\section*{The pendular limit of a polar linear rotor: a wrong attempt and its repair}

The attempt in Section~\ref{sec:wrong} is wrong. It assumes that a rotational state which is pushed out of a weak electric field is still pushed out when the field is strong, and it arrives at a force of the wrong sign. In the correct strong-field limit, derived in Section~\ref{sec:mended}, the dipole of every given level swings like a pendulum about the field direction, and the molecule is pulled into the field.

\section{Model and conventions}

Take a rigid linear molecule with rotational constant $B$, expressed as an energy, and a permanent dipole moment $\mu$ along its axis. The model has no spin, no electronic or vibrational angular momentum and no polarizability. A static field of magnitude $\mathcal{E}$ defines the quantization axis, and $\theta$ is the angle between the dipole and the field. With the angular momentum $\hat{\mathbf{J}}$ in units of $\hbar$, the Hamiltonian, the reduced field $w$ and the reduced energy $\varepsilon$ are
\begin{equation}
\frac{H}{B}=\hat{\mathbf{J}}^2-w\cos\theta ,\qquad
w=\frac{\mu\mathcal{E}}{B},\qquad
\varepsilon=\frac{E}{B}.
\label{eq:H}
\end{equation}

The projection $M$ of the angular momentum on the field is conserved, and the energy depends on it through $m=|M|$. The field mixes the free-rotor functions $|J,M\rangle$ of different $J$, so $J$ needs a new definition. At fixed $M$ the equation in $\theta$ is a Sturm--Liouville problem, whose levels are nondegenerate and therefore do not cross as $w$ changes. We give each level the value of $J$ that it has at zero field and call this its adiabatic label. The level $(J,M)$ then has
\begin{equation}
n=J-m
\label{eq:n}
\end{equation}
levels of the same $M$ below it. By the oscillation theorem its wave function has $n$ nodes in $0<\theta<\pi$, whatever the field.

The orientation of a level is the mean value $\langle\cos\theta\rangle$, and its mean dipole along the field is $\mu\langle\cos\theta\rangle$. The Hellmann--Feynman theorem says that the derivative of a nondegenerate eigenvalue with respect to a parameter is the mean value of the derivative of the Hamiltonian. Applied to Eq.~\eqref{eq:H} at fixed $M$, it gives
\begin{equation}
\langle\cos\theta\rangle=-\frac{d\varepsilon}{dw}.
\label{eq:HF}
\end{equation}
Let the molecule move between electrodes slowly enough to stay in one level, with $M$ referred to the local field direction. The energy of that level is then the potential for the motion of the centre of mass, and the force is
\begin{equation}
\mathbf{F}=-\nabla E=\mu\,\langle\cos\theta\rangle\,\nabla\mathcal{E}.
\label{eq:force}
\end{equation}
A level with $\langle\cos\theta\rangle>0$ falls with increasing field, is pulled toward stronger field, and is called a high-field seeker. A level with $\langle\cos\theta\rangle<0$ rises with increasing field and is called a low-field seeker.

The numerical example is a model diatomic molecule of the RbCs kind in its electronic and vibrational ground state. It has an assumed dipole moment of 1.2 D (debye), an assumed rotational constant $B/h=0.5$ GHz, with $h$ Planck's constant, and an assumed mass of 220 amu. All results belong to this model and are not data for RbCs itself. The field is 10 kV/cm, and its magnitude has a gradient of 1 kV/cm$^2$. Accelerations count as positive toward stronger field. These inputs give
\begin{equation}
\frac{\mu\mathcal{E}}{h}=6.04\ \mathrm{GHz},\qquad w=12.1.
\label{eq:setting}
\end{equation}
We seek the energy and the orientation of the level $(1,0)$ at this field, and the force on a molecule in it.

\section{The weak-field starting point}

The operator $\cos\theta$ connects free-rotor functions of the same $M$ whose $J$ differ by one. Its matrix elements are
\begin{equation}
c_J=\langle J+1,M|\cos\theta|J,M\rangle
=\sqrt{\frac{(J+1)^2-M^2}{(2J+1)(2J+3)}}.
\label{eq:c}
\end{equation}
The reflection $\theta\to\pi-\theta$ reverses the sign of $w$ without changing the spectrum, so the perturbation series contains even powers of $w$ alone. The free level $J(J+1)$ lies $2J$ above its lower neighbour and $2(J+1)$ below its upper neighbour. Second-order perturbation theory therefore gives
\begin{equation}
\varepsilon_{J,M}=J(J+1)+\kappa_{J,M}\,w^2+O(w^4),\qquad
\kappa_{J,M}=\frac{c_{J-1}^2}{2J}-\frac{c_J^2}{2(J+1)},
\label{eq:weak}
\end{equation}
where the first term of $\kappa_{J,M}$ is absent for $J=m$, because that level has no lower neighbour. For $J\ge1$, inserting Eq.~\eqref{eq:c} yields
\begin{equation}
\kappa_{J,M}=\frac{J(J+1)-3M^2}{2J(J+1)(2J-1)(2J+3)}.
\label{eq:kappa}
\end{equation}
A level with $J(J+1)>3M^2$ thus starts as a low-field seeker.

For $M=0$ we have $c_0^2=1/3$ and $c_1^2=4/15$. The two lowest levels have $\kappa_{0,0}=-1/6$ and $\kappa_{1,0}=1/6-1/15=1/10$. With Eq.~\eqref{eq:HF}, to leading order in small $w$,
\begin{equation}
\varepsilon_{0,0}\simeq-\frac{w^2}{6},\qquad
\langle\cos\theta\rangle_{0,0}\simeq\frac{w}{3},
\label{eq:weak00}
\end{equation}
\begin{equation}
\varepsilon_{1,0}\simeq2+\frac{w^2}{10},\qquad
\langle\cos\theta\rangle_{1,0}\simeq-\frac{w}{5}.
\label{eq:weak10}
\end{equation}

\section{The wrong attempt}
\label{sec:wrong}

\textbf{The following four steps contain a faulty line, and their conclusion is wrong.}

\emph{Step 1.} By Eq.~\eqref{eq:weak10}, the level $(1,0)$ is a low-field seeker at small $w$. That formula cannot be used at $w=12.1$, where it would give the impossible mean cosine $-2.42$. A strong-field argument is needed.

\emph{Step 2.} At large $w$ the field term dominates Eq.~\eqref{eq:H}, so let the level settle at an orientation where the torque $\mu\mathcal{E}\sin\theta$ vanishes. There are two candidates. At $\theta=0$ the energy is $\varepsilon\simeq-w$, and at $\theta=\pi$ it is $\varepsilon\simeq+w$.

\emph{Step 3.} A level keeps its identity when the field is raised slowly, so a low-field seeker stays a low-field seeker:
\begin{equation}
\langle\cos\theta\rangle_{1,0}<0\quad\text{for all } w>0
\qquad\text{(wrong)}.
\label{eq:slip}
\end{equation}

\emph{Step 4.} Of the two candidates, $\theta=\pi$ is the one with a negative cosine. Hence, to leading order in large $w$,
\begin{equation}
\varepsilon_{1,0}\simeq+w,\qquad
\langle\cos\theta\rangle_{1,0}\simeq-1
\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}

For the model molecule this wrong answer puts the level at $E/h=6.04$ GHz. Through Eq.~\eqref{eq:force} it predicts an acceleration of $-110$ m/s$^2$, directed toward weaker field.

\section{The symptom}

The two parts of Eq.~\eqref{eq:wrong} agree with each other under Eq.~\eqref{eq:HF}, so differentiating the energy does not reveal the mistake. A variational bound does. We use the min--max principle in the following form: a level with $n$ levels of the same $M$ below it is no higher than the largest mean energy found in any $(n+1)$-dimensional space of trial functions of that $M$.

For the level $(1,0)$ we have $n=1$, so two trial functions suffice. In the space spanned by $|0,0\rangle$ and $|1,0\rangle$, the operator $H/B$ is represented by
\begin{equation}
\begin{pmatrix}0&-w/\sqrt3\\-w/\sqrt3&2\end{pmatrix}.
\label{eq:two}
\end{equation}
The largest mean energy in this space is the larger eigenvalue of the matrix. At every field, therefore,
\begin{equation}
\varepsilon_{1,0}\le1+\sqrt{1+\frac{w^2}{3}}.
\label{eq:bound2}
\end{equation}
The wrong answer $\varepsilon=w$ exceeds this ceiling when $w-1>\sqrt{1+w^2/3}$, that is, for $w>3$. In the example the ceiling is $8.05$ and the attempt claims $12.1$. This is the symptom: the claimed energy lies above an upper bound. The ceiling grows as $w/\sqrt3$, so the excess grows in proportion to $w$, and no correction of lower order in $w$ can remove it.

One could still suppose that the level keeps rising, but more slowly. A second trial space excludes this. Among the four functions $|J,0\rangle$ with $J=0,1,2,3$, the mean of $\hat{\mathbf{J}}^2$ is at most 12. By Eq.~\eqref{eq:c}, the matrix of $\cos\theta$ in this space has the characteristic equation
\begin{equation}
x^4-\frac67x^2+\frac{3}{35}=0 .
\label{eq:quartic}
\end{equation}
Two of its roots are positive, and the smaller of these is
\begin{equation}
x_2=\sqrt{\frac{15-2\sqrt{30}}{35}}=0.340.
\label{eq:x2}
\end{equation}
Take the eigenvectors of the two positive roots as trial functions. Every normalized combination of them has $\langle\cos\theta\rangle\ge x_2$, so
\begin{equation}
\varepsilon_{1,0}\le12-x_2\,w .
\label{eq:bound4}
\end{equation}
For $w>10/x_2=29.4$ this ceiling is below the zero-field value 2. A level that ends below its starting energy cannot have risen all the way.

\section{The faulty line}

The faulty line is Eq.~\eqref{eq:slip} in Step 3. Step 1 is correct, Step 2 has the true limit among its two candidates, and Step 4 follows from what precedes it. Raising the field slowly preserves $M$ and the number of nodes $n$. The sign of $d\varepsilon/dw$ is not fixed by either of them. The positive coefficient $\kappa_{1,0}$ describes the curvature of the level at $w=0$ and places no condition on its slope at large $w$.

The orientation that Step 3 selects is also unstable. With $\eta=\pi-\theta$, the potential near it is $-w\cos\theta=w-w\eta^2/2+\dots$, which is a maximum. The torque there drives the dipole away from $\theta=\pi$.

The min--max principle settles the matter for all levels at once. Fix $J$ and $M$, and choose an angle $\theta_0$ between 0 and $\pi/2$. Take $n+1$ independent smooth trial functions of that $M$ which vanish for $\theta\ge\theta_0$. Let $T$ be the largest mean of $\hat{\mathbf{J}}^2$ in their span; it is finite and independent of $w$. Every normalized function in the span has a mean cosine of at least $\cos\theta_0$, so $\varepsilon_{J,M}\le T-w\cos\theta_0$. For the true eigenfunction, the mean of $\hat{\mathbf{J}}^2$ is nonnegative, so $\varepsilon_{J,M}\ge-w\langle\cos\theta\rangle_{J,M}$. Together the two inequalities give
\begin{equation}
\langle\cos\theta\rangle_{J,M}\ge\cos\theta_0-\frac{T}{w}.
\label{eq:cap}
\end{equation}
The right side is positive for $w>T/\cos\theta_0$. Every level therefore becomes a high-field seeker above some field, which depends on the level. Since $\theta_0$ can be chosen as small as we please, $\langle\cos\theta\rangle_{J,M}\to1$ as $w\to\infty$.

\section{The mended derivation}
\label{sec:mended}

Equation~\eqref{eq:cap} shows that the expansion must be made about $\theta=0$, for initial low-field seekers and initial high-field seekers alike. We take $w\to\infty$ at fixed $J$ and $M$.

\subsection{Reduction to an oscillator}

Write the wave function as $e^{iM\phi}u(\theta)/\sqrt{\sin\theta}$, where $\phi$ is the azimuth about the field. This substitution removes the first derivative from the Schr\"odinger equation, which becomes
\begin{equation}
-\frac{d^2u}{d\theta^2}
+\left[\frac{m^2-\frac14}{\sin^2\theta}-\frac14-w\cos\theta\right]u
=\varepsilon u .
\label{eq:u}
\end{equation}
A regular wave function has $u\propto\theta^{m+1/2}$ near $\theta=0$. For small angles,
\begin{equation}
\frac{1}{\sin^2\theta}=\frac1{\theta^2}+\frac13+O(\theta^2),\qquad
\cos\theta=1-\frac{\theta^2}{2}+\frac{\theta^4}{24}+O(\theta^6).
\label{eq:series}
\end{equation}
The kinetic term and the parabolic well $w\theta^2/2$ acquire the same prefactor if we introduce
\begin{equation}
\Omega=\sqrt{\frac w2},\qquad \rho=\sqrt{\Omega}\,\theta .
\label{eq:scale}
\end{equation}
The upper end of the range of $\rho$ is $\pi\sqrt\Omega$, which goes to infinity in the limit considered. Sorted by powers of $\Omega$, the operator on the left of Eq.~\eqref{eq:u} is $-w+\Omega A_0+A_1+O(1/\Omega)$, with
\begin{equation}
A_0=-\frac{d^2}{d\rho^2}+\frac{m^2-\frac14}{\rho^2}+\rho^2,\qquad
A_1=\frac{m^2-1}{3}-\frac{\rho^4}{12}.
\label{eq:A}
\end{equation}

The operator $A_0$ is the radial operator of a two-dimensional harmonic oscillator, whose two coordinates are the two directions in which the dipole can tilt. Its regular, normalizable eigenfunctions and its eigenvalues are
\begin{equation}
u_n\propto\rho^{m+1/2}e^{-\rho^2/2}L_n^{m}(\rho^2),\qquad
A_0u_n=2(2n+m+1)\,u_n ,
\label{eq:osc}
\end{equation}
where $L_n^m$ is the associated Laguerre polynomial of degree $n$.

\subsection{Matching the labels}

The function $u_n$ has $n$ nodes at positive $\rho$. The node count is preserved as the field rises, so this $n$ is the one in Eq.~\eqref{eq:n}. This identification replaces the faulty Step 3. It gives the oscillator index
\begin{equation}
s=2n+m+1=2J-|M|+1 ,
\label{eq:s}
\end{equation}
and the term $\Omega A_0$ contributes $2\Omega s=s\sqrt{2w}$ to the energy. The level $(1,0)$ has $s=3$. It is the state with one node in the well at $\theta=0$, the same well that holds the ground level $(0,0)$ with $s=1$.

\subsection{Energy and orientation}

The constant term in the energy is the mean of $A_1$ in the state $u_n$. By the three-term recurrence of the Laguerre polynomials, $\rho^2$ is a tridiagonal matrix in the normalized functions $u_n$. Row $n$ has the diagonal element $s$ and two off-diagonal elements whose squares are $n(n+m)$ and $(n+1)(n+m+1)$. The mean of $\rho^4$ is the sum of the squares along that row, so
\begin{equation}
\langle\rho^2\rangle=s,\qquad
\langle\rho^4\rangle=s^2+n(n+m)+(n+1)(n+m+1)=\frac{3s^2-m^2+1}{2}.
\label{eq:moments}
\end{equation}
Inserting this into $A_1$ gives $\langle A_1\rangle=(3m^2-3-s^2)/8$. The pendular energy is therefore
\begin{equation}
\frac{E_{J,M}}{B}=-w+(2J-|M|+1)\sqrt{2w}
+\frac{3M^2-3-s^2}{8}+O(w^{-1/2}).
\label{eq:energy}
\end{equation}
The Hellmann--Feynman relation holds order by order in this perturbation series. The constant term drops out on differentiation, and Eq.~\eqref{eq:HF} gives
\begin{equation}
\langle\cos\theta\rangle_{J,M}=1-\frac{2J-|M|+1}{\sqrt{2w}}+O(w^{-3/2}).
\label{eq:cos}
\end{equation}

The same orientation follows directly from the wave function. Equations~\eqref{eq:scale} and \eqref{eq:moments} give $\langle\theta^2\rangle=s/\Omega$ to leading order, so that $1-\langle\theta^2\rangle/2=1-s/\sqrt{2w}$. The small-angle premise of the derivation is thus $s/\Omega\ll1$, which is a condition on the level as well as on the field.

For the ground level, the orientation starts as $w/3$ by Eq.~\eqref{eq:weak00} and approaches unity as $1-1/\sqrt{2w}$. For the level $(1,0)$, the mended replacement of Eq.~\eqref{eq:wrong} is
\begin{equation}
\varepsilon_{1,0}\simeq-w+3\sqrt{2w}-\frac32,\qquad
\langle\cos\theta\rangle_{1,0}\simeq1-\frac{3}{\sqrt{2w}}.
\label{eq:right}
\end{equation}
The leading terms of both the energy and the orientation have the opposite sign to those of the attempt.

\section{The size of the error}

At 10 kV/cm the level $(1,0)$ of the model has $s/\Omega=1.22$, so the small-angle premise does not by itself guarantee Eq.~\eqref{eq:right}. We therefore also diagonalize Eq.~\eqref{eq:H} numerically. In the free-rotor basis it is a tridiagonal matrix with diagonal elements $J(J+1)$ and off-diagonal elements $-wc_J$. We keep the 20 lowest functions of each $M$; doubling that number leaves the printed energies unchanged. The numerical orientation is obtained from Eq.~\eqref{eq:HF} by a central difference.

The table compares five levels at $w=12.1$. The columns marked ``pendular'' use Eqs.~\eqref{eq:energy} and \eqref{eq:cos} without their remainders.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$(J,|M|)$ & $s$ & $\kappa_{J,M}$ & \multicolumn{2}{c}{$\varepsilon$} & \multicolumn{2}{c}{$\langle\cos\theta\rangle$}\\
 & & & pendular & numerical & pendular & numerical\\
\hline
$(0,0)$ & 1 & $-1/6$ & $-7.67$ & $-7.68$ & $0.797$ & $0.796$\\
$(1,1)$ & 2 & $-1/20$ & $-2.75$ & $-2.72$ & $0.593$ & $0.595$\\
$(1,0)$ & 3 & $1/10$ & $1.17$ & $1.00$ & $0.390$ & $0.379$\\
$(2,1)$ & 4 & $1/84$ & $5.58$ & $5.52$ & $0.186$ & $0.199$\\
$(2,0)$ & 5 & $1/42$ & $9.00$ & $8.15$ & $-0.017$ & $-0.081$\\
\hline
\end{tabular}
\end{center}

The last three levels have positive $\kappa_{J,M}$ and start as low-field seekers. Of these, $(1,0)$ and $(2,1)$ have already become high-field seekers. The level $(2,0)$ is still a low-field seeker at this field, and by Eq.~\eqref{eq:cap} it turns at a higher one.

In laboratory units, the three treatments of the level $(1,0)$ give the following values. The Stark shift is the energy measured from its zero-field value $2B$.

\begin{center}
\begin{tabular}{lccc}
\hline
Quantity & Wrong attempt & Pendular & Numerical\\
\hline
Energy $E/h$ (GHz) & $6.04$ & $0.58$ & $0.50$\\
Stark shift $(E-2B)/h$ (GHz) & $5.04$ & $-0.42$ & $-0.50$\\
Mean dipole along the field (D) & $-1.200$ & $0.468$ & $0.455$\\
Acceleration (m/s$^2$) & $-109.6$ & $42.7$ & $41.5$\\
\hline
\end{tabular}
\end{center}

The attempt places the level too high by 5.54 GHz, whereas the pendular formula is too high by 0.082 GHz. The attempt gives the wrong sign for the Stark shift, the mean dipole and the force, and it overstates the magnitude of the force by a factor of 2.64. The pendular force has the right sign and exceeds the numerical one by 2.9 percent. Subtracting Eq.~\eqref{eq:right} from Eq.~\eqref{eq:wrong} shows that the energy error of the attempt at large $w$ is $B(2w-3\sqrt{2w}+3/2)$, with the leading term $2\mu\mathcal{E}$.

The error also changes the energy barrier that a set of electrodes presents to the molecule. The numerical energy of the level $(1,0)$ has a maximum at $w=4.90$, where the orientation and the force change sign. For the model molecule this is a field of 4.06 kV/cm. Consider a path along which the field grows from zero to 10 kV/cm, and express energies as temperatures by dividing by the Boltzmann constant. The attempt predicts a total climb of 242 mK along this path. The numerical level climbs by 15.3 mK to its maximum, a barrier smaller by a factor of 15.8, and ends 24.0 mK below its starting energy.

A low maximum at $w=4.90$ is all that remains of the predicted climb when the numerical energy $\varepsilon_{1,0}$ is plotted against the reduced field. Beyond it the level falls through its zero-field value 2, and the pendular curve of Eq.~\eqref{eq:right} approaches it from above, lying close to it already at the example field $w=12.1$. The line $\varepsilon=w$ of the wrong attempt keeps rising and lies above the ceiling of Eq.~\eqref{eq:bound2} for all $w>3$.

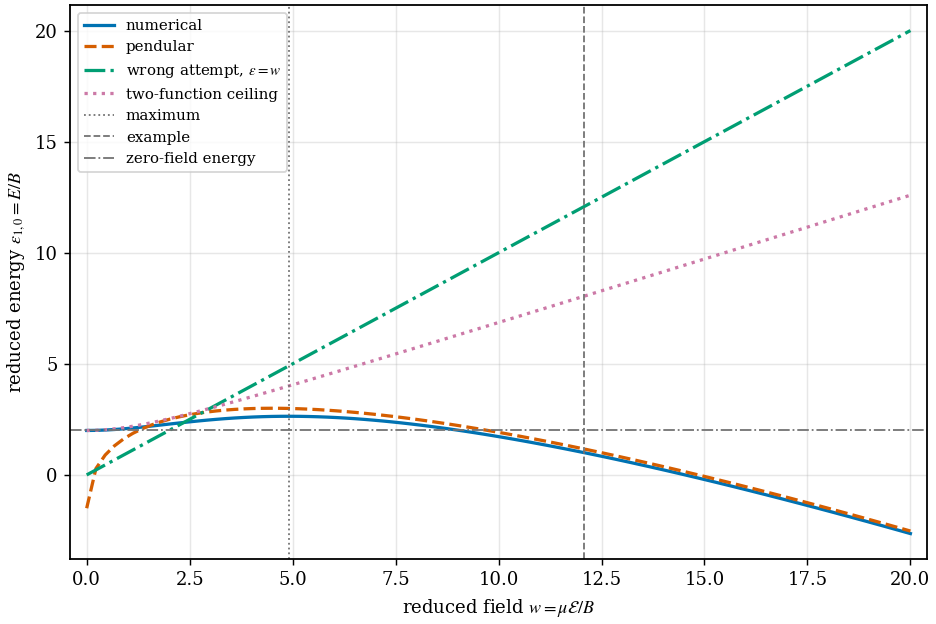

